Dear colleague,

The thermophoretic force on a sphere much smaller than the mean free path follows from counting the momentum that gas molecules bring to its surface and take away. I derive the force first, then the drag, and obtain the drift velocity of your particles from their balance.

\paragraph{Premises and conventions.}
A sphere of radius $a$ sits in a dilute one-component gas with molecular mass $m$, number density $n$, mass density $\rho=nm$, temperature $T$ and pressure $p=nk_BT$. The gas has zero mean velocity and uniform pressure, and its temperature has a gradient $\nabla T$. I use the thermal speed $s$, the mean speed $\bar c$ and the mean free path $\lambda$ defined by
\begin{equation}
s=\sqrt{\frac{2k_BT}{m}},\qquad
\bar c=\sqrt{\frac{8k_BT}{\pi m}}=\frac{2s}{\sqrt\pi},\qquad
\lambda=\frac{2\mu}{\rho\bar c},
\label{eq:scales}
\end{equation}
where $\mu$ is the viscosity. The derivation rests on four premises.

\begin{enumerate}
\item Since $a\ll\lambda$, molecules arrive at every point of the surface with the velocity distribution that the gas would have at the centre of the sphere if the sphere were absent.
\item The temperature changes little over a mean free path, $\lambda|\nabla T|\ll T$, so that terms linear in $\nabla T$ suffice.
\item The surface follows Maxwell's rule. A fraction $\alpha$ of the arriving molecules is re-emitted diffusely, with a half-Maxwellian at the surface temperature, and the fraction $1-\alpha$ is reflected specularly. The surface temperature is uniform and equal to $T$, and no molecules accumulate on the surface.
\item The sphere moves slowly, $|\mathbf V|\ll\bar c$, so that terms linear in its velocity $\mathbf V$ suffice. Products of $\mathbf V$ and $\nabla T$ are dropped.
\end{enumerate}

\paragraph{The velocity distribution.}
To first order in the gradient the distribution of molecular velocities $\mathbf C$ is
\begin{equation}
f=f_0(1+\varphi),\qquad
f_0=\frac{n}{\pi^{3/2}s^3}\,e^{-C^2/s^2}.
\label{eq:f}
\end{equation}
For $\varphi$ I take the lowest polynomial form of the Chapman--Enskog expansion that carries a heat flux,
\begin{equation}
\varphi=(\mathbf q\cdot\mathbf C)\left(b_1+b_2\frac{C^2}{s^2}\right).
\label{eq:ansatz}
\end{equation}
Here $\mathbf q=-\kappa_{\rm tr}\nabla T$ is the flux of translational energy, and $\kappa_{\rm tr}$ is the translational part of the thermal conductivity. For a molecule with rotational energy $\epsilon$, the same order of approximation adds a term proportional to $\mathbf C\,(\epsilon-\langle\epsilon\rangle)$. Its sum over rotational states with Boltzmann weights is zero, so it drops out of the velocity distribution $f$.

Two conditions fix $b_1$ and $b_2$. They need the Maxwellian averages
\begin{equation}
\langle C^k\rangle=\frac{2}{\sqrt\pi}\,\Gamma\!\left(\frac{k+3}{2}\right)s^k,
\label{eq:moments}
\end{equation}
which give
\begin{equation}
\langle C^2\rangle=\frac32s^2,\quad
\langle C^3\rangle=\frac{4}{\sqrt\pi}s^3,\quad
\langle C^4\rangle=\frac{15}{4}s^4,\quad
\langle C^5\rangle=\frac{12}{\sqrt\pi}s^5,\quad
\langle C^6\rangle=\frac{105}{8}s^6 .
\label{eq:list}
\end{equation}
Isotropy of $f_0$ allows $C_iC_j$ to be replaced by $C^2\delta_{ij}/3$ under the integral. The first condition is that the gas has no mean velocity:
\begin{equation}
b_1\langle C^2\rangle+\frac{b_2}{s^2}\langle C^4\rangle=0
\quad\Longrightarrow\quad b_1=-\frac52\,b_2 .
\label{eq:cond1}
\end{equation}
The second is that the energy flux $\int\frac12mC^2\mathbf C f\,d^3C$ equals $\mathbf q$:
\begin{equation}
\frac{\rho}{6}\left(b_1\langle C^4\rangle+\frac{b_2}{s^2}\langle C^6\rangle\right)
=\frac{\rho s^4}{6}\left(-\frac{75}{8}+\frac{105}{8}\right)b_2
=\frac58\,\rho s^4b_2=1 .
\label{eq:cond2}
\end{equation}
Hence
\begin{equation}
\varphi=\frac{8}{5\rho s^4}\,(\mathbf q\cdot\mathbf C)\left(\frac{C^2}{s^2}-\frac52\right).
\label{eq:phi}
\end{equation}

\paragraph{Momentum brought by arriving molecules.}
Consider first a sphere at rest. Molecules with velocities in $d^3C$ around $\mathbf C$ form a parallel beam, and the sphere presents the cross-section $\pi a^2$ to it. The beam therefore delivers $\pi a^2C f\,d^3C$ molecules per unit time, each with momentum $m\mathbf C$. Summing over beams gives
\begin{equation}
\mathbf F_{\rm in}=\pi a^2m\int C\,\mathbf C\,f\,d^3C .
\label{eq:Fin}
\end{equation}
The contribution of $f_0$ vanishes because its integrand is odd in $\mathbf C$. With (\ref{eq:phi}) the remainder is
\begin{equation}
\mathbf F_{\rm in}
=\pi a^2\,\frac{8\,\mathbf q}{15s^4}
\left(\frac{\langle C^5\rangle}{s^2}-\frac52\langle C^3\rangle\right)
=\pi a^2\,\frac{8\,\mathbf q}{15s^4}\,\frac{(12-10)s^3}{\sqrt\pi}
=\frac{16\sqrt\pi}{15}\,\frac{a^2\mathbf q}{s}.
\label{eq:Finq}
\end{equation}
Since $s=\sqrt\pi\,\bar c/2$, this is
\begin{equation}
\mathbf F_{\rm in}=\frac{32}{15}\,\frac{a^2\mathbf q}{\bar c}.
\label{eq:Fincbar}
\end{equation}

\paragraph{Momentum taken away by specular reflection.}
Take one beam again. A molecule that strikes where the outward normal makes the angle $\theta$ with the reversed beam direction leaves with the velocity component $C(1-2\cos^2\theta)$ along the beam. Its impact parameter is $a\sin\theta$, so the fraction of the beam striking between $\theta$ and $\theta+d\theta$ is $2\sin\theta\cos\theta\,d\theta$. The mean outgoing component, divided by $C$, is
\begin{equation}
\int_0^{\pi/2}(1-2\cos^2\theta)\,2\sin\theta\cos\theta\,d\theta
=1-4\int_0^{\pi/2}\cos^3\theta\sin\theta\,d\theta=1-1=0 .
\label{eq:spec}
\end{equation}
The components across the beam cancel by axial symmetry. Specularly reflected molecules thus carry away no net momentum. This holds beam by beam, and therefore for any distribution $f$ that is the same over the whole surface.

\paragraph{Momentum taken away by diffuse re-emission.}
Let $\mathbf N$ be the outward unit normal. The number of molecules arriving per unit area and time is
\begin{equation}
J(\mathbf N)=-\int_{\mathbf C\cdot\mathbf N<0}(\mathbf C\cdot\mathbf N)\,f\,d^3C .
\label{eq:J}
\end{equation}
A diffusely emitted molecule has zero mean tangential velocity. Its mean normal velocity, weighted with the emitted flux, is
\begin{equation}
w=\frac{\int_0^\infty c^2e^{-c^2/s^2}dc}{\int_0^\infty c\,e^{-c^2/s^2}dc}
=\frac{\sqrt\pi\,s^3/4}{s^2/2}=\frac{\sqrt\pi}{2}\,s .
\label{eq:w}
\end{equation}
The recoil force on the sphere is then
\begin{equation}
\mathbf F_{\rm dif}=-\alpha m w\oint J(\mathbf N)\,\mathbf N\,dA .
\label{eq:Fdif}
\end{equation}
The part of $J$ due to $f_0$ is the same everywhere on the surface, and $\oint\mathbf N\,dA=0$, so it gives no force. In the part due to $\varphi$, the product $(\mathbf C\cdot\mathbf N)\varphi f_0$ is even in $\mathbf C$. The integral over the half-space is therefore half the integral over all velocities:
\begin{equation}
J_\varphi(\mathbf N)=-\frac12\,\mathbf N\cdot\int\mathbf C\,\varphi f_0\,d^3C=0 .
\label{eq:Jphi}
\end{equation}
The last step is condition (\ref{eq:cond1}), the absence of a mean gas velocity. The heat flux makes the arriving molecules deliver momentum unevenly, yet their number is the same on the hot and the cold side. Diffuse re-emission is then uniform too, and $\mathbf F_{\rm dif}=0$.

The plot below shows how molecules of different speed contribute to the two averages that decide this, $\langle C^2(C^2/s^2-\frac52)\rangle/s^2$ for the number arriving and $\langle C^3(C^2/s^2-\frac52)\rangle/s^3$ for the momentum they bring; in these scaled variables the curves hold for any gas and temperature. For the number, the negative area from slow molecules cancels the positive area from fast ones. The further factor $C$ in the momentum gives the fast molecules more weight, and a positive remainder is left, which is the force along $\mathbf q$.

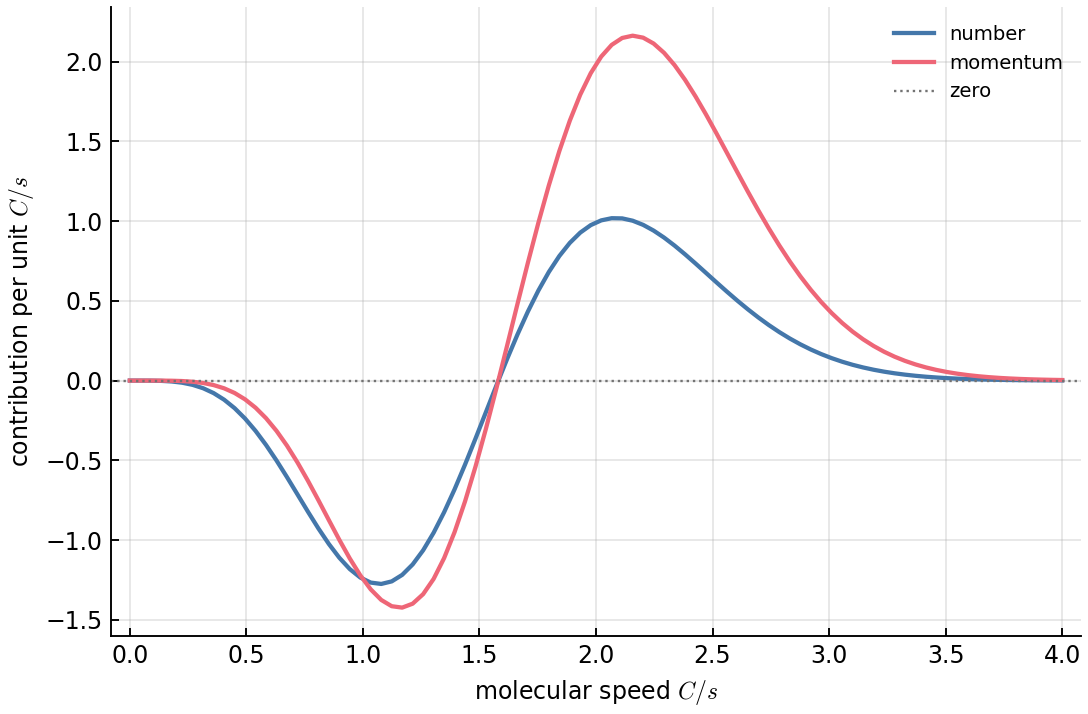

\paragraph{The thermophoretic force.}
Both kinds of reflection drop out, and (\ref{eq:Fincbar}) is the whole force:
\begin{equation}
\boxed{\;\mathbf F_{\rm th}=-\frac{32}{15}\,\frac{a^2\kappa_{\rm tr}}{\bar c}\,\nabla T\;}
\label{eq:Waldmann}
\end{equation}
It points from hot to cold and does not contain $\alpha$. To relate it to the viscosity I add a fifth premise, the first Chapman--Enskog approximation for elastic collisions of spherically symmetric molecules, applied here to the translational motion:
\begin{equation}
\kappa_{\rm tr}=\frac{15}{4}\,\frac{k_B}{m}\,\mu ,
\label{eq:kappa}
\end{equation}
with $\mu$ independent of pressure at fixed temperature, as kinetic theory gives for a dilute gas. Then $\kappa_{\rm tr}$ and $\bar c$ are both independent of pressure, and at fixed $T$ and $\nabla T$ so is the force.

\paragraph{The drag.}
Now let the sphere move with velocity $\mathbf V$. In its rest frame a molecule has velocity $\mathbf c=\mathbf C-\mathbf V$, and to first order in $\mathbf V$ the Maxwellian becomes
\begin{equation}
f_0(\mathbf c+\mathbf V)\simeq f_0(\mathbf c)\left(1-\frac{2\,\mathbf c\cdot\mathbf V}{s^2}\right).
\label{eq:shift}
\end{equation}
The beam argument (\ref{eq:Fin}) applies in this frame and gives the momentum brought in:
\begin{equation}
-\pi a^2\rho\,\frac{2}{3s^2}\,\langle C^3\rangle\mathbf V
=-\frac{8\sqrt\pi}{3}\,a^2\rho s\,\mathbf V
=-\frac{4\pi}{3}\,a^2\rho\bar c\,\mathbf V .
\label{eq:dragin}
\end{equation}
Specular reflection again adds nothing, by (\ref{eq:spec}). Diffuse re-emission does contribute this time, because more molecules strike the front than the back. The same half-space argument gives
\begin{equation}
J_V(\mathbf N)=\frac12\cdot\frac{2}{s^2}\cdot\frac{n\langle C^2\rangle}{3}\,\mathbf N\cdot\mathbf V
=\frac n2\,\mathbf N\cdot\mathbf V .
\label{eq:JV}
\end{equation}
With $\oint N_iN_j\,dA=\frac{4\pi a^2}{3}\delta_{ij}$, equation (\ref{eq:Fdif}) yields
\begin{equation}
-\alpha\,m\,\frac{\sqrt\pi\,s}{2}\,\frac n2\,\frac{4\pi a^2}{3}\,\mathbf V
=-\frac{4\pi}{3}\,a^2\rho\bar c\;\frac{\pi\alpha}{8}\,\mathbf V .
\label{eq:dragdif}
\end{equation}
The total drag is the sum of (\ref{eq:dragin}) and (\ref{eq:dragdif}):
\begin{equation}
\mathbf F_{\rm drag}=-\frac{4\pi}{3}\,a^2\rho\bar c\left(1+\frac{\pi\alpha}{8}\right)\mathbf V .
\label{eq:drag}
\end{equation}

\paragraph{The drift velocity.}
When no other force acts, steady motion requires $\mathbf F_{\rm th}+\mathbf F_{\rm drag}=0$. The radius cancels. With $\rho\bar c^2=8p/\pi$, which follows from (\ref{eq:scales}), the balance gives
\begin{equation}
\mathbf V=-\frac{8}{5\pi}\,\frac{\kappa_{\rm tr}\nabla T}{\rho\bar c^2\,(1+\pi\alpha/8)}
=-\frac{\kappa_{\rm tr}\nabla T}{5p\,(1+\pi\alpha/8)} .
\label{eq:Vp}
\end{equation}
Inserting (\ref{eq:kappa}) and $p=\rho k_BT/m$, and writing $\nu=\mu/\rho$ for the kinematic viscosity, I find
\begin{equation}
\boxed{\;\mathbf V=-\frac{3\,\nu}{4\,(1+\pi\alpha/8)}\,\frac{\nabla T}{T}\;}
\label{eq:V}
\end{equation}
The surface thus enters the drift velocity through the drag, although it does not enter the force. At fixed $T$ and $\nabla T$ the drift velocity varies as $1/p$.

\paragraph{Your particles above the heated wafer.}
Let the wafer face upward, with cooler N$_2$ at rest above it. Take an uncharged SiO$_2$ sphere of diameter $2a=$ 50 nm at a height where the gas has $T=$ 400 K and $p=$ 100 Pa, and where the temperature falls upward by 100 K/cm. The molecular mass is 28.01 amu. For the model I assume a gas viscosity of 2 × 10⁻⁵ Pa\,s, a diffuse fraction $\alpha=$ 0.9 and a particle density of 2000 kg/m$^3$.

The scales come first. The mean speed is $\bar c=$ 550 m/s and the mean free path is $\lambda=$ 86.4 $\mu$m. This gives $a/\lambda=$ 2.89 × 10⁻⁴ and $\lambda|\nabla T|/T=$ 0.00216, both far below one, as the first two premises require.

Equation (\ref{eq:kappa}) gives $\kappa_{\rm tr}=$ 0.0223 W/(m\,K), and (\ref{eq:Waldmann}) then gives an upward force of 5.40 × 10⁻¹⁶ N. The weight of the sphere, with a gravitational acceleration of 9.81 m/s$^2$, is 1.28 × 10⁻¹⁸ N. That is less than a hundredth of the thermophoretic force, so I leave it out of the balance.

With $\nu=$ 0.0237 m$^2$/s, equation (\ref{eq:V}) gives an upward drift velocity of 0.329 m/s. Its ratio to $\bar c$ is 5.98 × 10⁻⁴, which satisfies the fourth premise. In this model the particle moves away from the hot wafer.